\section*{Marangoni flow with return flow in a shallow melt: solution key}

\textbf{Question.} A wide, shallow melt of depth $h$ lies on the flat floor of an evaporation boat. Its surface tension $\gamma$ rises along $x$ at the constant rate $G=d\gamma/dx>0$. (a) State the equations and boundary conditions for the flow far from the ends. (b) Find the velocity profile. (c) Find the surface speed, the strongest return speed and its height, and the circulating flux. (d) Check the result by an energy balance. (e) Find the surface tilt that carries the pressure gradient. (f) Evaluate the results for a model silver layer on a molybdenum boat.

\subsection*{Premises and conventions}

The coordinate $z$ points upward from the floor at $z=0$, and $x$ points from the hot side to the cold side. The velocity components along $x$ and $z$ are $u$ and $w$. The premises are as follows.
\begin{enumerate}
\item The melt is Newtonian, with constant viscosity $\mu$ and constant density $\rho$. The flow is steady, creeping and independent of the third coordinate.
\item Far from the ends the flow is parallel: $u=u(z)$ and $w=0$.
\item The floor is rigid and at rest, and the melt does not slip on it.
\item The gas above exerts a uniform pressure $p_a$ and no shear stress. No liquid crosses the free surface, and the ends of the boat are closed.
\item Far from the ends the free surface is a plane with a small slope. Its change of height over the length considered is small compared with $h$, so the velocity is calculated to leading order with constant depth $h$.
\end{enumerate}

\subsection*{(a) Equations and boundary conditions}

\textbf{Momentum.} For $u=u(z)$ and $w=0$ the convective term $u\,\partial u/\partial x+w\,\partial u/\partial z$ vanishes identically. The two momentum equations are
\begin{equation}
0=-\frac{\partial p}{\partial x}+\mu\frac{d^2u}{dz^2},\qquad
0=-\frac{\partial p}{\partial z}-\rho g .
\end{equation}
Differentiating the second equation with respect to $x$ gives $\partial(\partial p/\partial x)/\partial z=0$, so $\partial p/\partial x$ does not depend on $z$. By the first equation it equals $\mu\,d^2u/dz^2$, which does not depend on $x$. It is therefore a constant $P$:
\begin{equation}
\mu\frac{d^2u}{dz^2}=P .
\end{equation}

\textbf{Floor.} The no-slip condition is $u(0)=0$.

\textbf{Free surface.} Consider a strip of surface of length $dx$ and unit width. Surface tension pulls it forward with the net force $\gamma(x+dx)-\gamma(x)=G\,dx$. The liquid below pulls it back with the force $\mu u'(h)\,dx$. The strip has no mass, so these forces balance:
\begin{equation}
\mu\,u'(h)=G .
\end{equation}

\textbf{Net flow.} Let $H(x)$ be the local surface height and $Q=\int_0^{H}u\,dz$ the flux per unit width. Integrating the continuity equation $\partial u/\partial x+\partial w/\partial z=0$ over the depth, with $w=0$ at the floor, gives
\begin{equation}
\frac{dQ}{dx}-u(H)\frac{dH}{dx}+w(H)=0 .
\end{equation}
No liquid crosses the steady surface, so $w(H)=u(H)\,dH/dx$ and hence $dQ/dx=0$. This step does not need parallel flow, so it also holds near the ends. Since $Q=0$ at a closed end, $Q=0$ everywhere. To leading order this reads
\begin{equation}
\int_0^h u\,dz=0 .
\end{equation}

\subsection*{(b) Velocity profile}

Integrating the momentum equation twice and using $u(0)=0$ gives
\begin{equation}
u(z)=\frac{1}{\mu}\left(\frac{P z^2}{2}+Cz\right),
\end{equation}
with two unknown constants $P$ and $C$. The surface condition and the condition of zero net flow become
\begin{equation}
Ph+C=G,\qquad \frac{Ph^3}{6}+\frac{Ch^2}{2}=0 .
\end{equation}
The second equation gives $C=-Ph/3$. Inserting this in the first gives $2Ph/3=G$, so that
\begin{equation}
P=\frac{3G}{2h},\qquad C=-\frac{G}{2}.
\end{equation}
The profile is therefore
\begin{equation}
u(z)=\frac{G}{4\mu h}\left(3z^2-2hz\right)
=\frac{Gh}{4\mu}\left[3\left(\frac{z}{h}\right)^2-2\,\frac{z}{h}\right].
\end{equation}
The pressure rises in the direction of the surface flow, since $P>0$. This pressure gradient drives the return flow.

\subsection*{(c) Speeds and circulating flux}

\textbf{Surface speed.} Setting $z=h$ gives
\begin{equation}
u_s=u(h)=\frac{Gh}{4\mu}.
\end{equation}

\textbf{Return flow.} Write $u=Gz(3z-2h)/(4\mu h)$. The velocity is negative for $0<z<2h/3$ and positive for $2h/3<z\le h$. The derivative is
\begin{equation}
u'(z)=\frac{G}{2\mu h}(3z-h),
\end{equation}
which vanishes at $z=h/3$. Since $u''=3G/(2\mu h)>0$, this point is the minimum of the profile. There
\begin{equation}
u\!\left(\frac h3\right)=\frac{Gh}{4\mu}\left(\frac13-\frac23\right)=-\frac{Gh}{12\mu}.
\end{equation}
The strongest return speed is thus $u_r=Gh/(12\mu)=u_s/3$, at height $h/3$.

\textbf{Circulating flux.} The forward flux per unit width is carried by the upper third of the layer:
\begin{equation}
q=\int_{2h/3}^{h}u\,dz
=\frac{G}{4\mu h}\Big[z^3-hz^2\Big]_{2h/3}^{h}
=\frac{Gh^2}{27\mu}.
\end{equation}
Zero net flow requires an equal and opposite flux through the lower two thirds.

The plot below shows the velocity in units of the surface speed, $u/u_s$, against the relative height $z/h$; in these units the profile does not depend on $G$, $h$ or $\mu$. The return flow fills the lower two thirds of the layer and is strongest at $z=h/3$, where it reaches one third of the surface speed. Above $z=2h/3$ the velocity is positive and rises to its largest value at the surface.

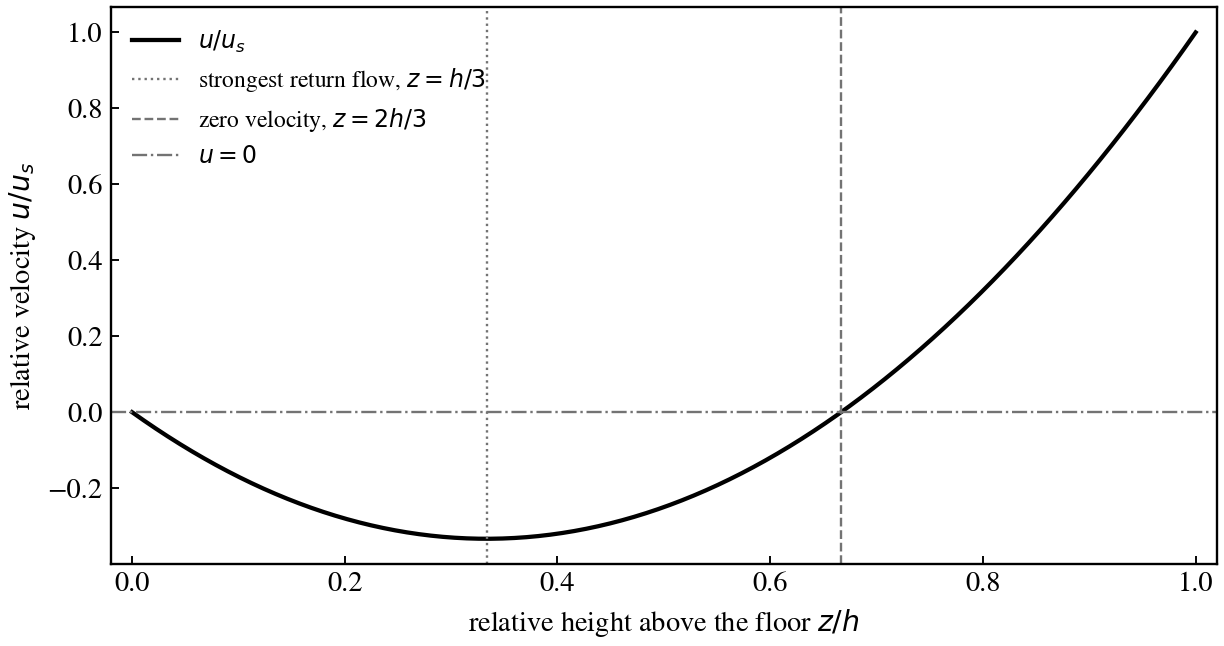

\subsection*{(d) Energy balance}

Multiply $\mu u''=P$ by $u$ and integrate over the depth. Integration by parts gives
\begin{equation}
\mu u(h)u'(h)-\mu u(0)u'(0)-\mu\int_0^h u'^2\,dz=P\int_0^h u\,dz .
\end{equation}
The right side vanishes because the net flow is zero, and the second term vanishes because $u(0)=0$. With $\mu u'(h)=G$,
\begin{equation}
G\,u_s=\mu\int_0^h u'^2\,dz .
\end{equation}
The power supplied by the surface-tension gradient per unit area equals the viscous dissipation. Direct evaluation of the right side confirms the surface speed:
\begin{equation}
\mu\int_0^h u'^2\,dz=\frac{G^2}{4\mu h^2}\int_0^h(3z-h)^2dz
=\frac{G^2}{4\mu h^2}\,h^3=G\,\frac{Gh}{4\mu}.
\end{equation}

\subsection*{(e) Surface tilt}

A plane surface has no curvature, so there is no capillary pressure jump. In parallel flow the viscous normal stress $2\mu\,\partial w/\partial z$ is zero. To leading order in the slope, the pressure just below the surface is then $p_a$, and the vertical momentum equation gives
\begin{equation}
p=p_a+\rho g\,[H(x)-z],\qquad P=\rho g\frac{dH}{dx}.
\end{equation}
With $P=3G/(2h)$, the rise of the surface over a length $L$ is
\begin{equation}
\Delta H=\frac{3GL}{2\rho g h}.
\end{equation}
The melt stands higher on the cold side. Premise 5 requires $\Delta H/h=3GL/(2\rho g h^2)\ll1$.

\subsection*{(f) Model silver layer on a molybdenum boat}

The floor is the molybdenum boat. The layer has depth $h=$ 0.5 mm, and the length considered is $L=$ 10 mm. The surface temperature falls toward the cold side at the imposed rate $\Theta=-dT/dx=$ 0.1 K/mm. The melt is a model liquid with an assumed viscosity $\mu=$ 0.004 Pa\,s, an assumed density $\rho=$ 9000 kg/m$^3$ and an assumed constant temperature coefficient $d\gamma/dT=-\beta$, where $\beta=$ 0.0002 N/(m\,K). The acceleration of gravity is $g=$ 9.81 m/s$^2$.

The chain rule gives the driving stress
\begin{equation}
G=\frac{d\gamma}{dT}\frac{dT}{dx}=(-\beta)(-\Theta)=\beta\Theta ,
\end{equation}
which is 0.0200 Pa. The formulas of part (c) then give:
\begin{itemize}
\item surface speed $u_s=Gh/(4\mu)$: 0.625 mm/s, toward the cold side;
\item strongest return speed $u_r=Gh/(12\mu)$: 0.208 mm/s, toward the hot side, at height 0.167 mm;
\item height of zero velocity $2h/3$: 0.333 mm;
\item circulating flux per unit width $q=Gh^2/(27\mu)$: 0.0463 mm$^2$/s.
\end{itemize}

Two numbers check the premises. The relative rise $\Delta H/h$ is 0.0136, which is below 1/50, so the depth is nearly uniform over the length considered. The Reynolds number $\rho u_s h/\mu$ is 0.703, which is below 1.

\textbf{Answer.} The surface of the model melt moves toward the cold side at 0.625 mm/s, and the strongest return flow, one third as fast, lies one third of the depth above the floor.